# Resistance window of an area-scaled Schottky cell

**Conventions.** I take $q>0$ as the elementary charge, $\varepsilon$ as the absolute permittivity and $m$ as an isotropic effective mass. The coordinate $x$ runs from the metal interface into the oxide. Electron energies are counted from the conduction-band edge of the neutral bulk, where the Fermi level lies at $\xi>0$. The barrier $\phi_B$ is an energy, measured from the Fermi level up to the band edge at $x=0$.

**Model.** Singly charged, fully ionised donors have density $N$ from the interface to the depletion edge $W$. Beyond $W$ lies the neutral bulk with donor density $n_b$. Switching moves donors and changes $N$ from $N_1$ to $N_2$, while $\phi_B$, $\varepsilon$, $m$ and $n_b$ stay fixed. The junction is laterally uniform and carries the whole resistance of the cell. I leave out image-force lowering.

## Problem 1. The barrier profile

*Find the electron's potential energy $U(x)$ in the depletion layer at zero bias, and the width $W$.*

**Solution.** The space charge is $qN$, so the electrostatic potential $\psi$ obeys $\psi''=-qN/\varepsilon$. With $U=-q\psi$ this becomes

$$U''=\frac{q^2N}{\varepsilon},\qquad U(W)=U'(W)=0 .$$

Two integrations give $U=q^2N(W-x)^2/(2\varepsilon)$. At the interface the band edge lies $\phi_B$ above the Fermi level, hence $U(0)=V_b$ with $V_b=\phi_B+\xi$. Therefore

$$U(x)=V_b\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\varepsilon V_b}{q^2N}} .$$

More donors at the interface make the barrier thinner and leave its height unchanged.

## Problem 2. The tunnelling exponent

*An electron has energy $\eta$ in its motion along $x$, with $0<\eta<V_b$. Find its WKB exponent.*

**Solution.** I take the transmission as the leading WKB factor $D=e^{-b}$, with the matching factor set to one, and

$$b(\eta)=\frac{2}{\hbar}\int\sqrt{2m\,[U(x)-\eta]}\;dx$$

over the region where $U>\eta$. With $u=1-x/W$ and $a=\sqrt{\eta/V_b}$,

$$b=\frac{2W\sqrt{2mV_b}}{\hbar}\int_a^1\sqrt{u^2-a^2}\;du .$$

Inserting $W$ from Problem 1 turns the prefactor into

$$\frac{2W\sqrt{2mV_b}}{\hbar}=\frac{2V_b}{E_{00}},\qquad E_{00}(N)=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .$$

The remaining integral is $\tfrac12\left[\sqrt{1-a^2}-a^2\,\mathrm{arccosh}(1/a)\right]$, so

$$b(\eta)=\frac{1}{E_{00}}\left[\sqrt{V_b(V_b-\eta)}-\eta\,\mathrm{arccosh}\sqrt{\frac{V_b}{\eta}}\right].$$

Differentiation gives the slope that I need later:

$$-\frac{db}{d\eta}=c(\eta)=\frac{1}{E_{00}}\,\mathrm{arccosh}\sqrt{\frac{V_b}{\eta}} .$$

At the bottom of the band $b(0)=V_b/E_{00}$, and this tends to $\phi_B/E_{00}$ as $\xi\to0$.

## Problem 3. Conductance at low bias

*Find the conductance per area $g$ in the limit of zero bias, first at $T\to0$ and then at finite temperature.*

**Solution.** I assume that the transverse wavevector $\mathbf k$ is conserved and that the metal offers a final state for each $\mathbf k$ involved. At $T\to0$ the current is carried at the Fermi level, where $\eta=\xi-\hbar^2k^2/2m$. Counting two spins,

$$g=\frac{2q^2}{h}\int\frac{d^2k}{(2\pi)^2}\,D(\eta)=K\int_0^{\xi}D(\eta)\,d\eta,\qquad K=\frac{q^2m}{2\pi^2\hbar^3} .$$

At finite temperature each total energy $E$ enters with weight $-\partial f/\partial E$, where $f$ is the Fermi function with chemical potential $\xi$. One integration by parts gives

$$g=K\int_0^\infty dE\left(-\frac{\partial f}{\partial E}\right)\int_0^E D\,d\eta=K\int_0^\infty D(\eta)f(\eta)\,d\eta ,$$

with $D=1$ for $\eta\ge V_b$. I now write $\eta=y\xi$ and take out the main exponential:

$$g=K\xi\,e^{-\phi_B/E_{00}}\,I,\qquad I=\int_0^\infty e^{\phi_B/E_{00}}\,D(y\xi)\,f(y\xi)\,dy .$$

For $T\to0$ the upper limit becomes $y=1$. On that interval $b$ lies between $b(\xi)$ and $b(0)$, and both tend to $\phi_B/E_{00}$ as $\xi\to0$. Hence $I\to1$ when first $T\to0$ and then $\xi\to0$.

## Problem 4. The window and the cell area

*Compare two states of one cell of area $A$.*

**Solution.** Each resistance is $R_i=1/(g_iA)$. The factors $A$, $K$ and $\xi$ are common to both states and cancel in the ratio:

$$\ln\frac{R_1}{R_2}=\phi_B\left[\frac1{E_{00}(N_1)}-\frac1{E_{00}(N_2)}\right]+\ln\frac{I_2}{I_1} .$$

In the limit of Problem 3 the last term vanishes, which leaves the field-emission window

$$\boxed{\;\ln\frac{R_1}{R_2}=\phi_B\left[\frac1{E_{00}(N_1)}-\frac1{E_{00}(N_2)}\right]\;}$$

For $N_2>N_1$ the right side is positive, so state 1 is the high-resistance state. Neither form contains $A$: shrinking the cell raises both resistances by the same factor and keeps their ratio.

The sensitivity to a small change of donor density follows from $E_{00}\propto\sqrt N$. In the same limit,

$$\frac{d\ln R}{d\ln N}=-\frac{\phi_B}{2E_{00}} .$$

## Problem 5. When does the current stay near the Fermi level?

*Find a condition on the temperature.*

**Solution.** In the Boltzmann tail above the Fermi level, $f\propto e^{-\eta/k_BT}$. The logarithmic slope of the integrand $Df$ is then $c(\eta)-1/k_BT$. Since $c$ falls as $\eta$ rises, the integrand decays throughout this tail if

$$c(\xi)\,k_BT=\frac{k_BT}{E_{00}}\,\mathrm{arccosh}\sqrt{\frac{V_b}{\xi}}<1 .$$

The derivation of the boxed formula also assumes a degenerate bulk, $k_BT\ll\xi$, because I took $T\to0$ before $\xi\to0$.

## Problem 6. Pt on Nb-doped SrTiO₃

*Choose conditions that meet the premises, then find the resistance window for two cell sizes.*

**Solution.** My model junction has these assumed parameters:

- a barrier $\phi_B$ of 0.6 eV;
- an effective mass of 1 free-electron mass;
- a bulk donor density $n_b$ of 10¹⁸ cm⁻³;
- interfacial donor densities $N_1$ of 10²⁰ cm⁻³ and $N_2$ of 2 × 10²⁰ cm⁻³.

For one parabolic band with two spins, the bulk Fermi energy is

$$\xi=\frac{\hbar^2(3\pi^2n_b)^{2/3}}{2m},$$

which gives 3.65 meV.

**Room temperature.** The compiled static dielectric constant of SrTiO₃ at room temperature is 310 (Jiawang Hong, 2013). With it, even the denser state has an $E_{00}$ of 14.9 meV, against a thermal energy of 25.9 meV at 300 K. With $\xi$ held at its zero-temperature value, $c(\xi)k_BT$ is 5.63, which exceeds 1. The thermal energy also exceeds $\xi$. Neither condition of Problem 5 is met, so I don't apply the boxed formula here.

**Low temperature.** I therefore set the temperature to 4 K. The room-temperature dielectric constant does not carry over, and I assume a field-independent relative permittivity of 50 in the depletion layer. The window below belongs to this model. Now $k_BT/\xi$ is 0.0945, and $c(\xi)k_BT$ is 0.0426 in state 1 and 0.0301 in state 2, both below 1.

How does the higher donor density reshape the barrier? The plot shows $U(x)$ at zero bias for $N_1$ and $N_2$, with $\phi_B$ = 0.6 eV, a relative permittivity of 50, $n_b$ = 10¹⁸ cm⁻³ and an effective mass of 1 free-electron mass held fixed. Both curves start at the same height, but that of state 2 falls to the bulk band edge over a shorter distance.

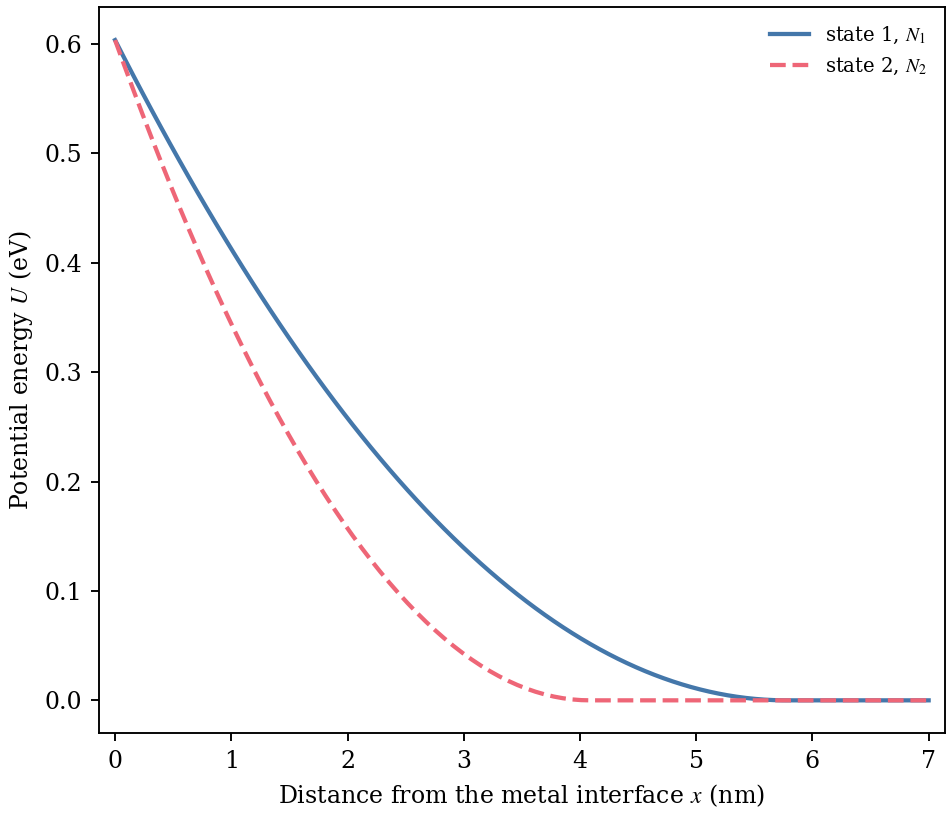

The widths and characteristic energies are:

| State | $N$ (cm⁻³) | $W$ (nm) | $E_{00}$ (meV) | $\phi_B/E_{00}$ |
|---|---|---|---|---|
| 1 | 10²⁰ | 5.78 | 26.3 | 22.9 |
| 2 | 2 × 10²⁰ | 4.08 | 37.1 | 16.2 |

The boxed formula gives

$\ln(R_1/R_2)$ = 6.69, or $R_1/R_2$ = 807.

**Check at finite $\xi$ and $T$.** I evaluate $I_1$ and $I_2$ from Problem 3 numerically up to $y=10$. Because $D\le1$ and $f\le e^{-(\eta-\xi)/k_BT}$, the omitted part of each $I$ is at most

$$\frac{k_BT}{\xi}\,\exp\left(\frac{\phi_B}{E_{00}}-\frac{9\,\xi}{k_BT}\right),$$

which is less than a millionth of the integral in both states. The result is $\ln(R_1/R_2)$ = 6.64, or $R_1/R_2$ = 768. The logarithm differs from the boxed formula by 0.73 %.

**Two cell sizes.** With $R=1/(gA)$ and the same numerical integrals, square cells have these resistances:

| Side (nm) | $R_1$ (Ω) | $R_2$ (Ω) | $R_1/R_2$ |
|---|---|---|---|
| 1000 | 1.22 × 10¹⁰ | 1.58 × 10⁷ | 768 |
| 100 | 1.22 × 10¹² | 1.58 × 10⁹ | 768 |

The resistances scale as $1/A$, and the window is the same in both rows.

**Donor balance.** The model keeps $n_b$ fixed, so I check what the redistribution takes from the bulk. Let the crystal have an assumed thickness $t$ of 0.5 mm, and let the bulk supply the donors evenly. Conservation of donors per area gives

$$\Delta n_b=\frac{(N_2-n_b)W_2-(N_1-n_b)W_1}{t-W_2},$$

with the widths from the table. The bulk density falls by 4.82 × 10¹⁴ cm⁻³, a fraction 4.82 × 10⁻⁴ of $n_b$. Since $\xi\propto n_b^{2/3}$, the Fermi energy falls by two thirds of this fraction to first order. The interfacial donor density doubles while the bulk reservoir changes by less than one part in a thousand, and the resistance window comes from the thinner barrier.